# Two gate levels and one oxide trap: detailed balance of the summed rates

A polysilicon gate exchanges electrons with one trap in a SiON gate oxide. The rates depend on the gate's density of states and on tunnelling, but their ratio does not. Two gate levels and one defect coordinate are enough to show this.

## General statement

All energies are electron energies at fixed bias, and the trap level $E_T$ includes the electrostatic energy at the trap. The gate has Fermi level $E_F$ and occupation

$$f(E)=\frac{1}{1+e^{(E-E_F)/kT}} .$$

Let $D(E)$ be the density of gate states and $\theta(E)$ the tunnelling factor, which is the same for both directions. The capture rate of the empty trap and the emission rate of the filled trap are

$$k_c=\int D\,\theta\, f A_c\,dE,\qquad k_e=\int D\,\theta\,(1-f)A_e\,dE ,$$

where $A_c$ and $A_e$ are the lineshapes. Suppose that $A_c/A_e=e^{(E-E_T)/kT}$ at the gate temperature $T$. Since $f/(1-f)=e^{-(E-E_F)/kT}$,

$$fA_c=(1-f)A_e\,e^{(E_F-E_T)/kT}.$$

The last factor does not contain $E$, so it leaves the integral. For finite rates with $k_e>0$,

$$\boxed{\frac{k_c}{k_e}=e^{(E_F-E_T)/kT}}$$

## The smallest model

**Defect.** One classical coordinate $q$ has stiffness $K$, and its equilibrium position shifts by $q_0>0$ on capture. With the electron in a gate level at $E$, or in the trap, the energies are

$$V_0=E+\tfrac12Kq^2,\qquad V_1=E_T+\tfrac12K(q-q_0)^2 .$$

With the relaxation energy $E_R=\tfrac12Kq_0^2$, the gap is

$$V_0-V_1=E-E_T-E_R+Kq_0q .$$

A transition requires a zero gap. The lineshape is therefore the probability density of the gap at zero, with $q$ in thermal equilibrium in the initial state. Before capture, $q$ is Gaussian with mean 0 and variance $kT/K$. Before emission it has mean $q_0$ and the same variance. The gap is then Gaussian with variance $2E_RkT$ and mean $E-E_T\mp E_R$ (upper sign for capture), which gives

$$A_{c,e}(E)=\frac{1}{\sqrt{4\pi E_RkT}}\exp\left[-\frac{(E-E_T\mp E_R)^2}{4E_RkT}\right].$$

The difference of the two squares is $4E_R(E-E_T)$, so $A_c/A_e=e^{(E-E_T)/kT}$, as the general statement requires.

**Gate.** Two levels, each holding one electron with spin omitted, give $D(E)=\delta(E-E_1)+\delta(E-E_2)$. The integrals become sums:

$$k_c=\sum_{j=1}^{2}\theta_jf_jA_c(E_j),\qquad k_e=\sum_{j=1}^{2}\theta_j(1-f_j)A_e(E_j).$$

## Numbers

The temperature is 400 K. Energies are counted from the conduction-band edge of the gate. The assumed parameters are $E_F=$ 0.05 eV, $E_T=$ −0.04 eV and $E_R=$ 1.0 eV, together with the level energies and tunnelling factors in the first two rows.

| Quantity | Level 1 | Level 2 |
|---|---|---|
| $E_j$ (eV), assumed | 0.02 | 0.20 |
| $\theta_j$ (eV/s), assumed | 100 | 400 |
| $f_j$ | 0.705 | 0.0127 |
| $A_c(E_j)$ (1/eV) | 0.00250 | 0.0230 |
| $A_e(E_j)$ (1/eV) | 4.39 × 10⁻⁴ | 2.18 × 10⁻⁵ |
| Capture term (1/s) | 0.176 | 0.117 |
| Emission term (1/s) | 0.0130 | 0.00861 |

The sums are $k_c=$ 0.294 s⁻¹ and $k_e=$ 0.0216 s⁻¹. Now make $\theta_2$ ten times larger and compare. The last row replaces the two levels by a band from 0 to an assumed top at 2.0 eV, with $D\propto\sqrt{E}$ and $\theta\propto e^{E/E_0}$, where $E_0=$ 0.2 eV is assumed.

| Gate model | $k_c/k_e$ from the sum or integral | $e^{(E_F-E_T)/kT}$ |
|---|---|---|
| Two levels | 13.613 | 13.613 |
| Two levels, $10\,\theta_2$ | 13.613 | 13.613 |
| Continuous band | 13.613 | 13.613 |

## What tunnelling does change

The probability $p$ that the trap is filled obeys $\dot p=k_c(1-p)-k_ep$. Its steady value and relaxation time are

$$p_\infty=\frac{k_c}{k_c+k_e}=\frac{1}{1+e^{(E_T-E_F)/kT}},\qquad \tau=\frac{1}{k_c+k_e}.$$

Here $p_\infty=$ 0.932 for both values of $\theta_2$, while $\tau$ falls from 3.17 s to 0.691 s. In this model, tunnelling sets how fast the trap responds, and $E_F-E_T$ sets how often it is filled.

## Why one Fermi level is needed

Let each level have its own Fermi level $F_j$ at the same temperature. With the emission terms $e_j=\theta_j(1-f_j)A_e(E_j)$, the same step taken level by level gives

$$\frac{k_c}{k_e}=\frac{e_1e^{(F_1-E_T)/kT}+e_2e^{(F_2-E_T)/kT}}{e_1+e_2}.$$

This is a weighted mean, and its weights contain the tunnelling factors. With $F_1=E_F$ and an assumed $F_2=$ 0.11 eV, the ratio is 38.3, and it becomes 68.8 when $\theta_2$ is ten times larger. Setting $F_1=F_2=E_F$ makes the two exponentials equal, the weights cancel, and the boxed result returns.

The cancellation of the weights is shown by plotting $k_c/k_e$ against $\theta_2$ for a common Fermi level and for $F_2=$ 0.11 eV, with $\theta_1=$ 100 eV/s, $T=$ 400 K and the level, trap and relaxation energies held fixed. With one Fermi level the ratio stays at 13.6 throughout, whereas with two it climbs from near this value towards 77.6 as level 2 takes over the weighted mean.

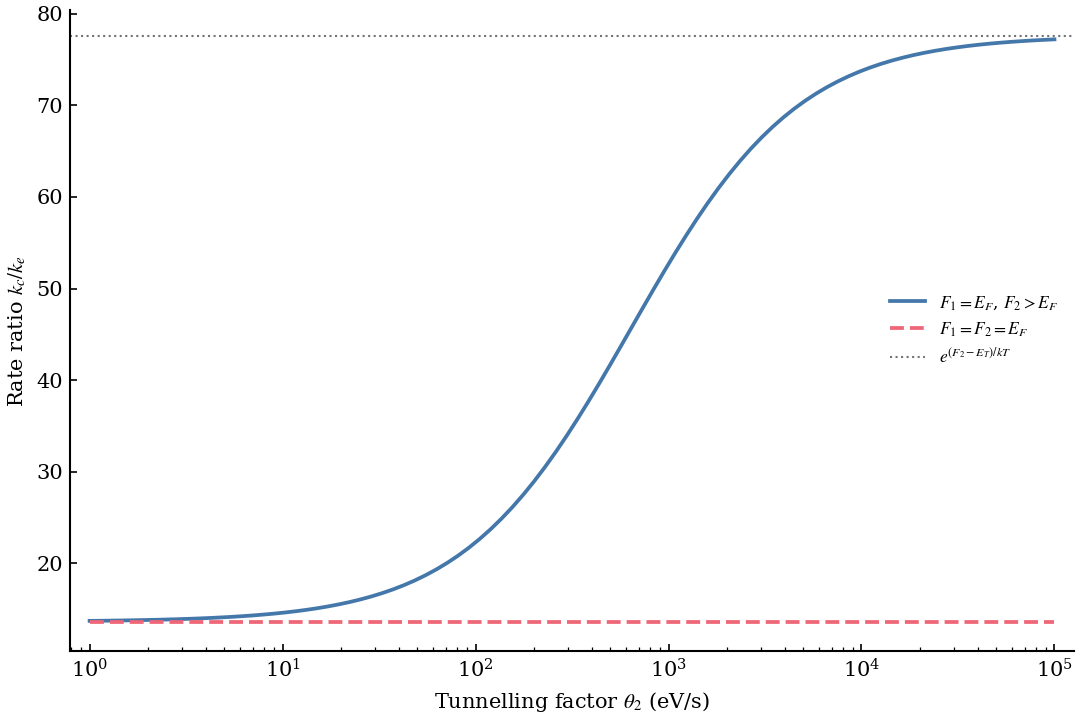

